Space-fixed and body-fixed angular momentum as differential operators in Euler angles

CONVENTIONS

Capital letters X, Y, Z label axes fixed in space, and small letters x, y, z label axes fixed in the body. Both frames are right-handed. The orientation of the body is the rotation

R = R_Z(φ) R_Y(θ) R_Z(χ), with 0 ≤ φ < 2π, 0 < θ < π, 0 ≤ χ < 2π.

The matrix R carries the space axes into the body axes, so its columns are the unit vectors e_x, e_y, e_z written in space components. The entry R_Fg is the F component of e_g. Rotations are active and counterclockwise for positive angles. The symbol ∂φ means ∂/∂φ, and likewise for θ and χ. The operators J are dimensionless (ħ = 1), and the angular momentum itself is ħJ. Wavefunctions are smooth single-valued functions of R.

MAIN RESULT

Space-fixed components:

J_X = −i[−cot θ cos φ ∂φ − sin φ ∂θ + (cos φ/sin θ) ∂χ]
J_Y = −i[−cot θ sin φ ∂φ + cos φ ∂θ + (sin φ/sin θ) ∂χ]
J_Z = −i ∂φ

Body-fixed components:

J_x = −i[−(cos χ/sin θ) ∂φ + sin χ ∂θ + cot θ cos χ ∂χ]
J_y = −i[(sin χ/sin θ) ∂φ + cos χ ∂θ − cot θ sin χ ∂χ]
J_z = −i ∂χ

Either set gives J² = −Λ, with

Λ = (1/sin θ) ∂θ sin θ ∂θ + (1/sin²θ)(∂φ² + ∂χ² − 2 cos θ ∂φ∂χ).

Problems 1 to 5 prove these statements. Problems 6 to 9 turn them into the kinetic energy operator of an asymmetric top and apply it to a rigid model of H2O.

PROBLEM 1. Angular velocity

Express the angular velocity ω of the body through the rates φ', θ', χ', in both frames.

Result.

ω_x = −sin θ cos χ φ' + sin χ θ'
ω_y = sin θ sin χ φ' + cos χ θ'
ω_z = cos θ φ' + χ'

ω_X = −sin φ θ' + sin θ cos φ χ'
ω_Y = cos φ θ' + sin θ sin φ χ'
ω_Z = φ' + cos θ χ'

Solution. Change one angle at a time.

An increment dφ multiplies R from the left by R_Z(dφ), which is a rotation about e_Z.

An increment dθ multiplies R from the left by R_Z(φ) R_Y(dθ) R_Z(φ)⁻¹. This is a rotation about e_N = R_Z(φ) e_Y, the line of nodes.

An increment dχ multiplies R from the right by R_Z(dχ). Since R R_Z(dχ) = [R R_Z(dχ) R⁻¹] R, this is a rotation about R e_Z = e_z.

Infinitesimal rotations add as vectors, hence

ω = φ' e_Z + θ' e_N + χ' e_z.

In space components, e_N = (−sin φ, cos φ, 0) and e_z = (sin θ cos φ, sin θ sin φ, cos θ). These give the second set.

In body components, e_Z is the third row of R, and e_N is R_Z(χ)⁻¹ e_Y:

e_Z = (−sin θ cos χ, sin θ sin χ, cos θ)
e_N = (sin χ, cos χ, 0)

These give the first set.

PROBLEM 2. The space-fixed operators

Let J_n = −i d/dα, where α is the angle of an added rotation of the body about the unit vector n, so that R becomes R_n(α) R. Find J_X, J_Y and J_Z.

Result. They are the three space-fixed operators of the main result.

Solution. By the chain rule,

J_n = −i[(dφ/dα) ∂φ + (dθ/dα) ∂θ + (dχ/dα) ∂χ],

where the three derivatives are the rates φ', θ', χ' that produce ω = n.

For n = e_X, set ω_X = 1 and ω_Y = ω_Z = 0. Multiply the equation for ω_X by −sin φ, the equation for ω_Y by cos φ, and add:

θ' = −sin φ.

Multiply them by cos φ and sin φ instead, and add:

sin θ χ' = cos φ.

The equation for ω_Z then gives φ' = −cos θ χ' = −cot θ cos φ. This is J_X.

For n = e_Y the same two combinations give θ' = cos φ and sin θ χ' = sin φ, and ω_Z = 0 gives φ' = −cot θ sin φ. This is J_Y.

For n = e_Z they give θ' = 0 and χ' = 0, and ω_Z = 1 gives φ' = 1. This is J_Z.

PROBLEM 3. The body-fixed operators

Let J_g be the generator for rotation about the current direction of the body axis e_g. Find J_x, J_y and J_z.

Result. They are the three body-fixed operators of the main result. In terms of the space-fixed set, J_g = Σ_F R_Fg J_F, with the direction cosines to the left.

Solution. The added rotation is about n = e_g at the current orientation, so the rates follow from the body components of ω.

For n = e_x, set ω_x = 1 and ω_y = ω_z = 0. Multiply the equation for ω_x by sin χ, the equation for ω_y by cos χ, and add:

θ' = sin χ.

Multiply them by −cos χ and sin χ instead, and add:

sin θ φ' = −cos χ.

The equation for ω_z gives χ' = −cos θ φ' = cot θ cos χ. This is J_x.

For n = e_y the combinations give θ' = cos χ and sin θ φ' = sin χ, so χ' = −cot θ sin χ. This is J_y.

For n = e_z they give θ' = φ' = 0 and χ' = 1. This is J_z.

The rates are linear in n, and e_g = Σ_F R_Fg e_F. The chain rule of Problem 2 therefore gives J_g = Σ_F R_Fg J_F, where the derivatives do not act on R_Fg.

PROBLEM 4. Commutators

Find the commutation relations within each set and between the sets.

Result.

[J_X, J_Y] = i J_Z, and cyclic permutations
[J_x, J_y] = −i J_z, and cyclic permutations
[J_F, J_g] = 0 for every F and g

Solution. Let the operators act on the entries of R. A rotation by dα about e_g changes e_h by dα e_g × e_h, so

J_g e_h = −i e_g × e_h.

Here J_g acts on each space component of e_h. Written out,

J_x e_y = −i e_z,  J_x e_z = i e_y,  J_x e_x = 0
J_y e_z = −i e_x,  J_y e_x = i e_z,  J_y e_y = 0
J_z e_x = −i e_y,  J_z e_y = i e_x,  J_z e_z = 0

Now apply the commutator to each axis:

[J_x, J_y] e_x = J_x(i e_z) − 0 = −e_y = −i J_z e_x
[J_x, J_y] e_y = 0 − J_y(−i e_z) = e_x = −i J_z e_y
[J_x, J_y] e_z = J_x(−i e_x) − J_y(i e_y) = 0 = −i J_z e_z

The second-order derivatives cancel in a commutator of two first-order operators. Hence [J_x, J_y] + i J_z is a first-order operator without a constant term. It annihilates all nine entries of R. The angles are locally smooth functions of these entries, so the operator annihilates the angles as well, and it vanishes. Cyclic relabelling of the axes gives the other two relations.

For the space-fixed set, a rotation about e_F changes the component R_Gh by dα (e_F × e_h)_G. With the Levi-Civita symbol ε,

J_F R_Gh = i Σ_H ε_FGH R_Hh, whereas J_g R_Fh = −i Σ_k ε_ghk R_Fk.

Thus −J_F acts on the row index as J_g acts on the column index. The operators −J_F obey the body-fixed relations: [−J_X, −J_Y] = −i(−J_Z), which is [J_X, J_Y] = i J_Z.

Finally, J_F combines rows and J_g combines columns, both with constant coefficients. The two operations commute on every entry of R, and by the same argument [J_F, J_g] = 0.

PROBLEM 5. The square of the angular momentum

Show that all six operators are symmetric under the volume element sin θ dφ dθ dχ, and derive J² from each set.

Result. J_X² + J_Y² + J_Z² = J_x² + J_y² + J_z² = −Λ.

Solution. Write each operator as J = −i Σ_μ a^μ ∂_μ, with μ running over φ, θ, χ. The coefficients satisfy

Σ_μ ∂_μ(sin θ a^μ) = 0.   (D)

The nonzero terms for the four components that need a check are

J_x: ∂θ(sin θ sin χ) + ∂χ(cos θ cos χ) = cos θ sin χ − cos θ sin χ = 0
J_y: ∂θ(sin θ cos χ) − ∂χ(cos θ sin χ) = cos θ cos χ − cos θ cos χ = 0
J_X: −∂φ(cos θ cos φ) − ∂θ(sin θ sin φ) = cos θ sin φ − cos θ sin φ = 0
J_Y: −∂φ(cos θ sin φ) + ∂θ(sin θ cos φ) = −cos θ cos φ + cos θ cos φ = 0

For J_Z and J_z every term vanishes. Integration by parts with (D) moves J from one wavefunction to the other. The boundary terms in φ and χ cancel by periodicity. Those in θ carry the factor sin θ a^θ, which vanishes at 0 and π. So each operator is symmetric.

Condition (D) also allows sin θ a^μ to pass under the first derivative:

J² for one component = −(1/sin θ) Σ_μν ∂_μ sin θ a^μ a^ν ∂_ν.

Summing over the three components of a set leaves the coefficients h^μν = Σ a^μ a^ν.

Body-fixed set:

h^φφ = (cos²χ + sin²χ)/sin²θ = 1/sin²θ
h^θθ = sin²χ + cos²χ = 1
h^χχ = cot²θ + 1 = 1/sin²θ
h^φχ = −(cos²χ + sin²χ) cos θ/sin²θ = −cos θ/sin²θ
h^φθ = (−cos χ sin χ + sin χ cos χ)/sin θ = 0
h^θχ = cot θ (sin χ cos χ − cos χ sin χ) = 0

Space-fixed set:

h^φφ = cot²θ + 1 = 1/sin²θ
h^θθ = sin²φ + cos²φ = 1
h^χχ = (cos²φ + sin²φ)/sin²θ = 1/sin²θ
h^φχ = −(cos²φ + sin²φ) cos θ/sin²θ = −cos θ/sin²θ
h^φθ = cot θ (cos φ sin φ − sin φ cos φ) = 0
h^θχ = (−sin φ cos φ + cos φ sin φ)/sin θ = 0

The two tables agree. Inserting them gives −Λ in both cases; the mixed coefficient enters twice, as φχ and as χφ, which accounts for the factor 2.

PROBLEM 6. Kinetic energy of a rigid body

A rigid body has principal moments of inertia I_x, I_y, I_z along its body axes. Take as premise that its kinetic energy operator is −ħ²/2 times the Laplace–Beltrami operator of the metric g defined by 2T_classical = Σ_μν g_μν q'_μ q'_ν, with q = (φ, θ, χ). Express it through the body-fixed operators.

Result. T = B_x J_x² + B_y J_y² + B_z J_z², with B_g = ħ²/(2I_g).

Solution. Problem 1 has the form ω = W q', with the matrix rows

W = [−sin θ cos χ, sin χ, 0]
    [sin θ sin χ, cos χ, 0]
    [cos θ, 0, 1]

The classical energy is ½ Σ_g I_g ω_g², so g = Wᵀ diag(I_x, I_y, I_z) W. The determinant of W is −sin θ, and therefore

√(det g) = √(I_x I_y I_z) sin θ.

The columns of W⁻¹ are the rates that produce unit rotation about e_x, e_y and e_z. By Problem 3 these are the coefficients a_g^μ of the body-fixed operators. Hence the inverse metric is

g^μν = Σ_g a_g^μ a_g^ν / I_g.

The constant √(I_x I_y I_z) cancels in the Laplace–Beltrami operator, and (D) gives

(1/sin θ) Σ_μν ∂_μ sin θ g^μν ∂_ν = Σ_g (1/I_g)(Σ_μ a_g^μ ∂_μ)² = −Σ_g J_g²/I_g.

Multiplication by −ħ²/2 yields the result.

PROBLEM 7. The asymmetric top in explicit form

Write T of Problem 6 as a differential operator in φ, θ, χ.

Result.

T = −b₀ Λ − b₁ ∂χ² − b₂ D

b₀ = (B_x + B_y)/2,  b₁ = B_z − b₀,  b₂ = (B_x − B_y)/2

D = cos 2χ [(1/sin²θ) ∂φ² − ∂θ² + cot²θ ∂χ² − (2 cos θ/sin²θ) ∂φ∂χ + cot θ ∂θ]
  + sin 2χ [−(2/sin θ) ∂φ∂θ + 2 cot θ ∂θ∂χ + (2 cos θ/sin²θ) ∂φ − ((1 + cos²θ)/sin²θ) ∂χ]

Solution. Regroup the squares:

T = b₀ J² + b₁ J_z² + b₂ (J_x² − J_y²).

The first two terms follow from J² = −Λ and J_z² = −∂χ². It remains to show that J_x² − J_y² = −D.

Squaring J_x, with each derivative acting on the coefficients to its right, gives

−J_x² = (cos²χ/sin²θ) ∂φ² + sin²χ ∂θ² + cot²θ cos²χ ∂χ²
  − (sin 2χ/sin θ) ∂φ∂θ − (2 cos θ cos²χ/sin²θ) ∂φ∂χ + cot θ sin 2χ ∂θ∂χ
  + (cos θ sin 2χ/sin²θ) ∂φ + cot θ cos²χ ∂θ − ½ sin 2χ ((1 + cos²θ)/sin²θ) ∂χ.

The replacement of χ by χ + π/2 turns J_x into J_y. It exchanges cos²χ with sin²χ and reverses the sign of sin 2χ. Subtracting −J_y² from −J_x² therefore changes cos²χ into cos 2χ, changes sin²χ into −cos 2χ, and doubles each term in sin 2χ. The outcome is D.

For B_x = B_y the coefficient b₂ vanishes, χ no longer appears in the coefficients of T, and J_z commutes with T. For B_x ≠ B_y the term in D couples functions e^{iKχ} whose K differ by 2.

PROBLEM 8. The operator for a rigid model of H2O

Take masses m_H = 1.008 amu and m_O = 15.995 amu. The model is rigid and has the shape of an isosceles triangle, with an assumed H–H distance d = 1.6 Å and an assumed distance η = 0.6 Å from the O atom to the H–H line. Find its kinetic energy operator.

Result. With z parallel to the H–H line, x along the symmetry axis and y normal to the molecular plane,

B_x/(hc) = 13.07 cm⁻¹
B_y/(hc) = 8.71 cm⁻¹
B_z/(hc) = 26.16 cm⁻¹

and, in cm⁻¹,

T/(hc) = −10.89 Λ − 15.27 ∂χ² − 2.18 D.

These values are those of the model with its assumed geometry.

Solution. Put the origin at the centre of mass and let M = 2m_H + m_O. The O atom lies at x = 2m_H η/M, z = 0. The H atoms lie at x = −m_O η/M, z = ±d/2. All atoms have y = 0. The product Σ m x z vanishes because the two H atoms contribute with opposite signs, so the chosen axes are principal axes. The moments are

I_z = Σ m x² = (2m_H m_O/M) η² = 0.645 amu Å²
I_x = Σ m z² = m_H d²/2 = 1.29 amu Å²
I_y = Σ m (x² + z²) = I_x + I_z = 1.93 amu Å²

They obey I_z < I_x < I_y, hence B_z > B_x > B_y. The model is an asymmetric top. The definitions in Problem 7 then give the three coefficients of the operator.

PROBLEM 9. Rotational levels for J = 1 and J = 2

Find the eigenvalues of T for J = 1 and J = 2, and evaluate them for the model of Problem 8.

Result. Let n_x = −sin θ cos χ, n_y = sin θ sin χ, n_z = cos θ, and

S = B_x + B_y + B_z,  P = B_x B_y + B_y B_z + B_z B_x.

J = 1, eigenfunctions with M = 0:

n_z: B_x + B_y = 21.78 cm⁻¹
n_x: B_y + B_z = 34.87 cm⁻¹
n_y: B_x + B_z = 39.22 cm⁻¹

J = 2, eigenfunctions with M = 0:

combination of squares: 2S − 2√(S² − 3P) = 64.42 cm⁻¹
n_x n_z: S + 3B_y = 74.07 cm⁻¹
n_y n_z: S + 3B_x = 87.13 cm⁻¹
n_x n_y: S + 3B_z = 126.40 cm⁻¹
combination of squares: 2S + 2√(S² − 3P) = 127.32 cm⁻¹

Solution. The functions n_g are the Z components of the body axes. They do not depend on φ, so J_Z gives M = 0. The table of Problem 4 holds for them, with e_g replaced by n_g. Applying it twice gives

J_g² n_h = n_h for g ≠ h, and J_g² n_g = 0.

The three squares add to J² n_h = 2n_h, which is J(J + 1) with J = 1. Each n_h is an eigenfunction of T, and its energy is the sum of the two constants whose label differs from h.

For J = 2 take n_x n_y first. Since J_x n_x = 0, J_x² acts on the factor n_y and returns n_x n_y. Likewise J_y² returns n_x n_y. For J_z,

J_z(n_x n_y) = −i n_y² + i n_x²,
J_z(n_x² − n_y²) = −4i n_x n_y,

so J_z²(n_x n_y) = 4 n_x n_y. The energy is B_x + B_y + 4B_z = S + 3B_z, and J² has the value 6. The other two products follow by cyclic relabelling.

For the squares, the same table gives J_x² n_y² = 2(n_y² − n_z²), J_x² n_z² = 2(n_z² − n_y²) and J_x² n_x² = 0, with cyclic counterparts. In the basis n_x², n_y², n_z² the operator T has the matrix

[2(B_y + B_z), −2B_z, −2B_y]
[−2B_z, 2(B_x + B_z), −2B_x]
[−2B_y, −2B_x, 2(B_x + B_y)]

The vector (1, 1, 1) has eigenvalue 0. It represents n_x² + n_y² + n_z² = 1, the state J = 0. The other two eigenvectors have coefficients that add to zero, and on these J² has the value 6. Their eigenvalues λ add to the trace 4S. Each of the three principal 2 × 2 minors equals 4P, so the product of the two eigenvalues is 12P. Thus

λ² − 4Sλ + 12P = 0,  λ = 2S ± 2√(S² − 3P).

This completes the five functions with J = 2 and M = 0. Because the space-fixed operators commute with T, the levels for the other values of M are the same.

The plot below shows the five J = 2 levels as η varies, with the masses of Problem 8 and d = 1.6 Å held fixed. At η = 0.849 Å, where B_x = B_z and the body is a symmetric top, the levels of n_x n_y and n_y n_z cross, and the level of n_x n_z touches that of the lower combination of squares.

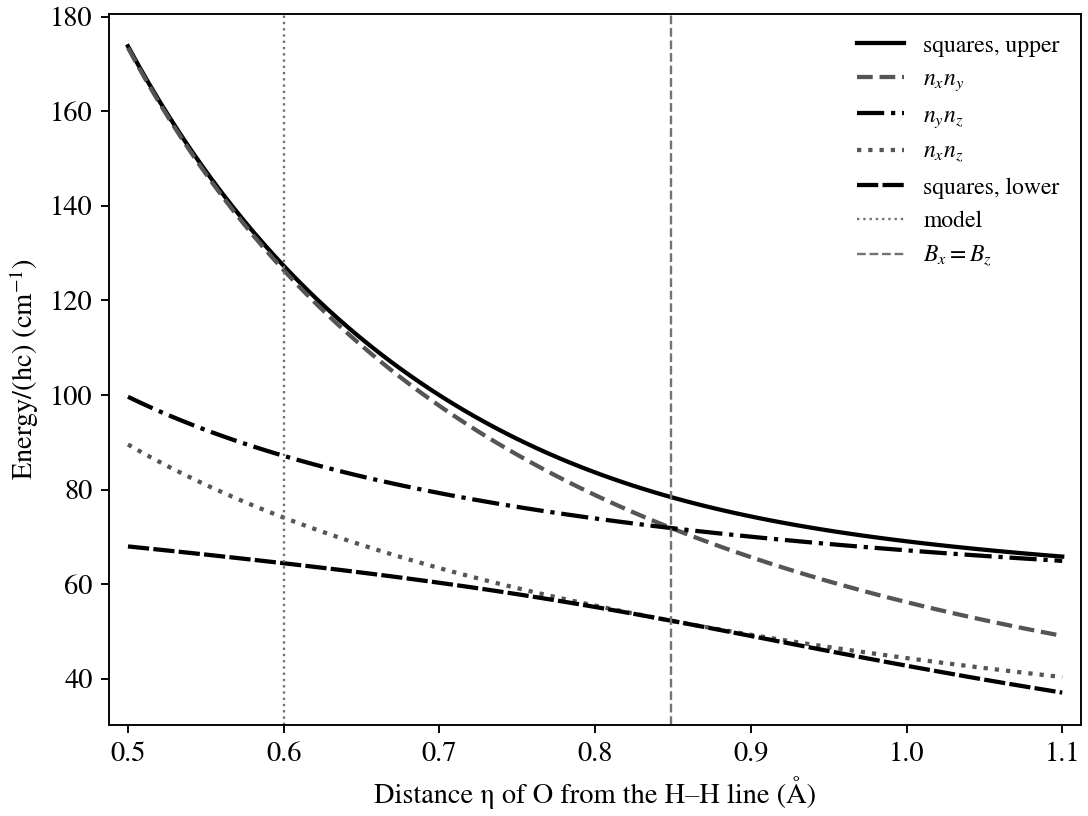

The two upper J = 1 levels are separated by B_x − B_y = 2b₂, which is 4.35 cm⁻¹ in the model. This separation comes from the term in D, the part of the operator that distinguishes the asymmetric top from a symmetric one.